\section{The cycle and its premises}

Consider a copper cathode that carries surface-bound thiolate groups and faces an electrolyte containing Cu$^{2+}$. Each thiolate takes copper from the electrolyte to the metal in two one-electron steps. With $\mathrm{RS^-_{surf}}$ for the free thiolate and $\mathrm{RSCu^{I}_{surf}}$ for its Cu(I) complex, the steps are
\begin{equation}
\mathrm{RS^-_{surf}} + \mathrm{Cu^{2+}} + \mathrm{e^-} \longrightarrow \mathrm{RSCu^{I}_{surf}},
\label{capture}
\end{equation}
\begin{equation}
\mathrm{RSCu^{I}_{surf}} + \mathrm{e^-} \longrightarrow \mathrm{RS^-_{surf}} + \mathrm{Cu^{0}}.
\label{release}
\end{equation}
The first step is called capture and the second release. Charge balances in each: the left side of capture has charge $-1+2-1=0$, and both sides of release have charge $-1$. The sum of the two steps is $\mathrm{Cu^{2+}}+2\mathrm{e^-}\to\mathrm{Cu^0}$, so the thiolate is returned unchanged.

The derivation rests on these premises.
\begin{enumerate}
\item Every thiolate is either free or loaded with Cu(I). The total amount per electrode area, $\Gamma$, is constant and uniform.
\item A free thiolate captures copper with probability $k_1c$ per unit time, where $c$ is the Cu$^{2+}$ concentration at the surface. A loaded thiolate releases copper with probability $k_2$ per unit time.
\item Both steps are irreversible, and the thiolates act independently of one another.
\item Temperature and electrode potential are fixed, so $k_1$ and $k_2$ are constants.
\item The electrons of both steps come from the electrode, and $i$ is the current density of these two steps.
\end{enumerate}
With $\Gamma$ in mol\,m$^{-2}$ and $c$ in mol\,m$^{-3}$, the constant $k_1$ has the unit m$^3$\,mol$^{-1}$\,s$^{-1}$ and $k_2$ has the unit s$^{-1}$. Cathodic current is counted as negative, so the results are written for $|i|$. The Faraday constant is $F=eN_A$, with $e$ the elementary charge and $N_A$ the Avogadro constant.

\section{Balance of free and loaded sites}

Let $\theta$ be the fraction of thiolates that are loaded. The free amount per area is then $\Gamma(1-\theta)$ and the loaded amount is $\Gamma\theta$. Multiplying each amount by its probability per unit time gives the rates of capture and release per area:
\begin{equation}
r_1=k_1c\,\Gamma(1-\theta),\qquad r_2=k_2\,\Gamma\theta .
\label{rates}
\end{equation}
Capture adds one loaded site and release removes one. No reverse terms appear, because both steps are irreversible. Hence
\begin{equation}
\Gamma\frac{d\theta}{dt}=r_1-r_2=k_1c\,\Gamma(1-\theta)-k_2\Gamma\theta .
\label{balance}
\end{equation}
In the steady state the left side is zero. Dividing by $\Gamma$ and collecting the terms in $\theta$ gives $k_1c=(k_1c+k_2)\theta$. The steady loaded fraction, denoted $s$, is therefore
\begin{equation}
s=\frac{k_1c}{k_1c+k_2},\qquad 1-s=\frac{k_2}{k_1c+k_2}.
\label{s}
\end{equation}
Inserting $\theta=s$ into either rate in (\ref{rates}) gives the same value, the turnover rate per area $v$:
\begin{equation}
v=r_1=r_2=\frac{\Gamma k_1k_2c}{k_1c+k_2}.
\label{v}
\end{equation}

\section{From turnover rate to current}

Each capture consumes one electron and each release consumes one electron. The magnitude of the current density is thus
\begin{equation}
|i|=F(r_1+r_2).
\label{electrons}
\end{equation}
This relation holds at every instant, whether or not the cycle is steady. In the steady state $r_1=r_2=v$, so $|i|=2Fv$, and (\ref{v}) yields the turnover current:
\begin{equation}
\boxed{\,|i|=\frac{2F\Gamma k_1k_2c}{k_1c+k_2}\,}
\label{main}
\end{equation}

A ledger of charge confirms the factor 2. Let $n_1$ and $n_2$ be the amounts captured and released per area since a moment when all sites were free. The charge passed per area is $F(n_1+n_2)$. Copper that has been captured but not yet released sits on the loaded sites, so $n_1-n_2=\Gamma\theta$. Eliminating $n_1$ gives
\begin{equation}
F(n_1+n_2)=2Fn_2+F\Gamma\theta .
\label{ledger}
\end{equation}
The last term cannot exceed $F\Gamma$, because $\theta\le 1$. Divided by the elapsed time, it tends to zero as that time grows. The mean current density over a long time is therefore $2F$ times the mean rate at which copper is released to the metal.

\section{The same result from one site}

The result can also be reached by following a single thiolate through its cycle. A free site has a constant probability $k_1c$ per unit time of capturing, so its waiting time is exponentially distributed with mean $1/(k_1c)$. A loaded site waits for a mean time $1/k_2$ by the same argument. The mean duration of one full cycle is the sum of the two means:
\begin{equation}
\tau=\frac{1}{k_1c}+\frac{1}{k_2}=\frac{k_1c+k_2}{k_1k_2c}.
\label{tau}
\end{equation}
The distribution of the cycle time $t$ leads to the same mean. For $k_1c\neq k_2$, the convolution of the two exponential densities is
\begin{equation}
f(t)=\frac{k_1c\,k_2}{k_1c-k_2}\left(e^{-k_2t}-e^{-k_1ct}\right).
\label{density}
\end{equation}
Using $\int_0^\infty t\,e^{-bt}dt=1/b^2$ for $b>0$,
\begin{equation}
\int_0^\infty t f(t)\,dt=\frac{k_1c\,k_2}{k_1c-k_2}\left[\frac{1}{k_2^2}-\frac{1}{(k_1c)^2}\right]=\frac{k_1c+k_2}{k_1c\,k_2}=\tau .
\end{equation}
Successive cycles are independent and have the same distribution with a finite mean. The elementary renewal theorem then states that the long-run number of cycles per unit time is $1/\tau$. There are $N_A\Gamma$ sites per area, and each passes the charge $2e$ per cycle, so
\begin{equation}
|i|=\frac{2eN_A\Gamma}{\tau}=\frac{2F\Gamma}{\tau}.
\label{itau}
\end{equation}
Substituting (\ref{tau}) reproduces (\ref{main}). In this form the two steps act in series: their mean times add, and the current is inversely proportional to the sum.

\section{Limits and saturation}

Dividing numerator and denominator of (\ref{main}) by $k_1$ introduces a concentration $K$ and a saturation current density $i_{\rm sat}$:
\begin{equation}
|i|=i_{\rm sat}\frac{c}{c+K},\qquad i_{\rm sat}=2F\Gamma k_2,\qquad K=\frac{k_2}{k_1}.
\label{saturation}
\end{equation}
At $c=K$ the current is half of $i_{\rm sat}$. For $c\to 0$ the ratio $|i|/c$ tends to $2F\Gamma k_1$, and capture sets the current. For $c\to\infty$ the current tends to $2F\Gamma k_2$, and release sets it.

Comparison with (\ref{s}) shows that $c/(c+K)=s$. The fraction of the saturation current that flows is thus equal to the fraction of thiolates that are loaded. Solving $s=c/(c+K)$ for the concentration gives
\begin{equation}
c=K\frac{s}{1-s}.
\end{equation}
A cycle at $s=1/2$ needs $c=K$.

The cycle time also bounds the current from both sides. Since $\tau$ exceeds each of its two parts, $|i|$ is smaller than both $2F\Gamma k_1c$ and $2F\Gamma k_2$. Since $\tau$ is at most twice its longer part, $|i|$ is at least half of the smaller of these two values.

\section{What controls the current}

The logarithm of (\ref{main}) separates the influences:
\begin{equation}
\ln|i|=\ln(2F\Gamma)+\ln k_1+\ln k_2+\ln c-\ln(k_1c+k_2).
\end{equation}
Differentiating with respect to one quantity while the others are held fixed gives
\begin{equation}
\frac{\partial\ln|i|}{\partial\ln c}=\frac{\partial\ln|i|}{\partial\ln k_1}=1-s,\qquad
\frac{\partial\ln|i|}{\partial\ln k_2}=s,\qquad
\frac{\partial\ln|i|}{\partial\ln\Gamma}=1 .
\label{sens}
\end{equation}
The first derivative is the apparent reaction order in Cu$^{2+}$. It falls from 1 at low concentration to 0 at saturation. The sensitivities to $k_1$ and $k_2$ add up to 1, so control passes from capture to release as the sites fill. The current remains proportional to $\Gamma$ at every degree of saturation.

The potential dependence follows from one further premise. Let the rate constants obey
\begin{equation}
k_j(E)=k_j^0\exp\!\left(-\frac{\alpha_jFE}{RT}\right),\qquad j=1,2,
\end{equation}
where $E$ is the electrode potential measured from a fixed reference, $k_j^0$ is the value at $E=0$, $\alpha_j$ is a constant transfer coefficient, $R$ is the gas constant and $T$ the temperature. Each $\ln k_j$ then has the slope $-\alpha_jF/(RT)$. At fixed $c$ and $\Gamma$, the chain rule with (\ref{sens}) gives
\begin{equation}
\frac{\partial\ln|i|}{\partial E}=-\frac{F}{RT}\left[(1-s)\alpha_1+s\alpha_2\right].
\label{tafel}
\end{equation}
The apparent transfer coefficient is the average of the two individual ones, weighted by the free and loaded fractions. Near saturation it approaches $\alpha_2$.

\section{Approach to the steady state}

Let all sites be free at $t=0$, and let $c$ be held constant. Equation (\ref{balance}) is linear in $\theta$, and its solution with $\theta(0)=0$ is
\begin{equation}
\theta(t)=s\left(1-e^{-\lambda t}\right),\qquad \lambda=k_1c+k_2 .
\label{transient}
\end{equation}
Substitution verifies it: the left side of (\ref{balance}) divided by $\Gamma$ is $s\lambda e^{-\lambda t}=k_1c\,e^{-\lambda t}$, and the right side is $k_1c-\lambda\theta=k_1c\,e^{-\lambda t}$. Since $\lambda>0$, the loaded fraction relaxes to $s$.

Inserting (\ref{transient}) into (\ref{electrons}) gives
\begin{equation}
|i(t)|=F\Gamma\left[k_1c+(k_2-k_1c)\theta(t)\right]
=2Fv+F\Gamma s\,(k_1c-k_2)\,e^{-\lambda t}.
\label{it}
\end{equation}
For $k_1c>k_2$ the current starts above its steady value and decays to it. For $k_1c<k_2$ it starts below and rises. The charge per area passed in excess of the steady current is the time integral of the last term:
\begin{equation}
Q_{\rm ex}=F\Gamma\,\frac{k_1c\,(k_1c-k_2)}{(k_1c+k_2)^2}.
\label{excess}
\end{equation}

The relaxation rate supplies information that steady currents lack. Inverting (\ref{main}) gives a straight line in $1/c$:
\begin{equation}
\frac{1}{|i|}=\frac{p}{c}+q,\qquad p=\frac{1}{2F\Gamma k_1},\qquad q=\frac{1}{2F\Gamma k_2}.
\label{line}
\end{equation}
The slope $p$ and intercept $q$ fix the products $\Gamma k_1$ and $\Gamma k_2$. They do not fix $\Gamma$ itself, because doubling both rate constants while halving $\Gamma$ leaves the line unchanged. The same change doubles $\lambda$. Writing $\Gamma\lambda=\Gamma k_1c+\Gamma k_2$ and inserting $p$ and $q$ gives
\begin{equation}
\Gamma=\frac{1}{2F\lambda}\left(\frac{c}{p}+\frac{1}{q}\right).
\end{equation}
One relaxation rate at a known $c$ therefore completes the set $\Gamma$, $k_1$, $k_2$.

\section{Surface concentration from bulk concentration}

The concentration in (\ref{main}) is that at the surface. To connect it with the bulk value $c_b$, let the steady flux of Cu$^{2+}$ to the surface be $m(c_b-c)$ with a constant transport coefficient $m$, and let the cycle be the sole consumer of Cu$^{2+}$. The flux then equals the turnover rate:
\begin{equation}
m(c_b-c)=\Gamma k_2\frac{c}{c+K}.
\label{flux}
\end{equation}
Define the concentration $g=\Gamma k_2/m$, which is the depletion $c_b-c$ that the saturated turnover rate would require. Multiplying (\ref{flux}) by $(c+K)/m$ and collecting powers of $c$ gives
\begin{equation}
c^2-(c_b-K-g)\,c-Kc_b=0 .
\end{equation}
The product of the two roots is $-Kc_b<0$, so one root is positive and the other negative. The positive root is the surface concentration:
\begin{equation}
c=\frac{1}{2}\left[c_b-K-g+\sqrt{(c_b-K-g)^2+4c_bK}\,\right].
\label{root}
\end{equation}
At this root the right side of (\ref{flux}) is positive, so $c<c_b$.

The effect of depletion on the current follows by comparing (\ref{saturation}) at $c$ and at $c_b$:
\begin{equation}
1-\frac{|i(c)|}{|i(c_b)|}=1-\frac{c\,(c_b+K)}{c_b\,(c+K)}=\left(1-\frac{c}{c_b}\right)\frac{K}{c+K}.
\label{loss}
\end{equation}
The last factor is $1-s$, evaluated at the surface concentration. The fractional loss of current is therefore smaller than the fractional loss of concentration, and the more so the closer the cycle is to saturation.

\section{Numerical illustration}

Take a model electrolyte with a bulk concentration of 0.9~M Cu$^{2+}$, that is $c_b=$ 900~mol\,m$^{-3}$. The remaining parameters are assumed: a thiolate density $N_A\Gamma=$ 2.4~nm$^{-2}$, a capture constant $k_1=$ 2~m$^3$\,mol$^{-1}$\,s$^{-1}$, a release constant $k_2=$ 200~s$^{-1}$, and a transport coefficient $m=$ 0.001~cm\,s$^{-1}$. The results below belong to this model.

The half-saturation concentration is $K=k_2/k_1=$ 100~mol\,m$^{-3}$, and the depletion scale is $g=\Gamma k_2/m=$ 79.7~mol\,m$^{-3}$. Equation (\ref{root}) then gives a surface concentration $c=$ 829~mol\,m$^{-3}$.

At this concentration a free site captures at the rate $k_1c=$ 1660~s$^{-1}$. The loaded fraction is $s=$ 0.892, which is near saturation if that term is taken to mean $s>4/5$. The mean cycle time is made up of 0.603~ms for capture and 5~ms for release, in total $\tau=$ 5.60~ms.

The saturation current density is $i_{\rm sat}=2F\Gamma k_2=$ 15.4~mA\,cm$^{-2}$. Multiplying by $s$ gives the turnover current density
\begin{equation}
|i|=\frac{2F\Gamma k_1k_2c}{k_1c+k_2}=13.7\ \mathrm{mA\,cm^{-2}} .
\end{equation}
The surface concentration lies 7.90\,\% below the bulk value, while by (\ref{loss}) the current lies 0.851\,\% below the value it would have at $c=c_b$. The apparent reaction order in Cu$^{2+}$ at the surface is $1-s=$ 0.108, so in this model the current is controlled mainly by release from the Cu(I) complex.

The turnover current stays below both the capture limit $2F\Gamma k_1c$ and the release limit $2F\Gamma k_2$, and where these two cross, at $c=K=$ 100~mol\,m$^{-3}$, it is half of their common value. The plot shows (\ref{main}) against the surface concentration on logarithmic axes, with $N_A\Gamma=$ 2.4~nm$^{-2}$, $k_1=$ 2~m$^3$\,mol$^{-1}$\,s$^{-1}$ and $k_2=$ 200~s$^{-1}$ held fixed. The model electrolyte, at $c=$ 829~mol\,m$^{-3}$, lies on the flat part of the curve, close to the release limit.

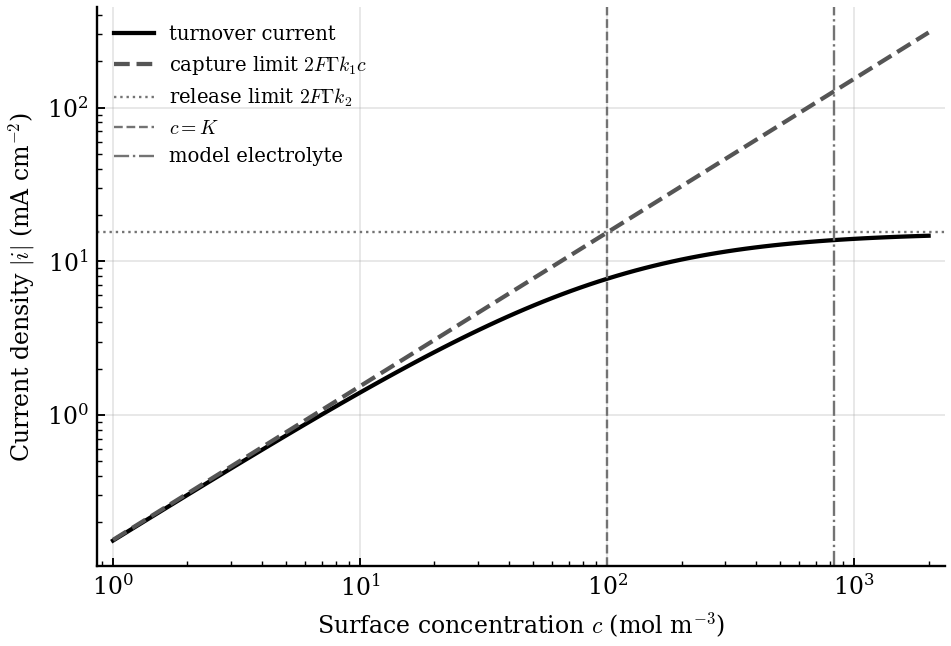

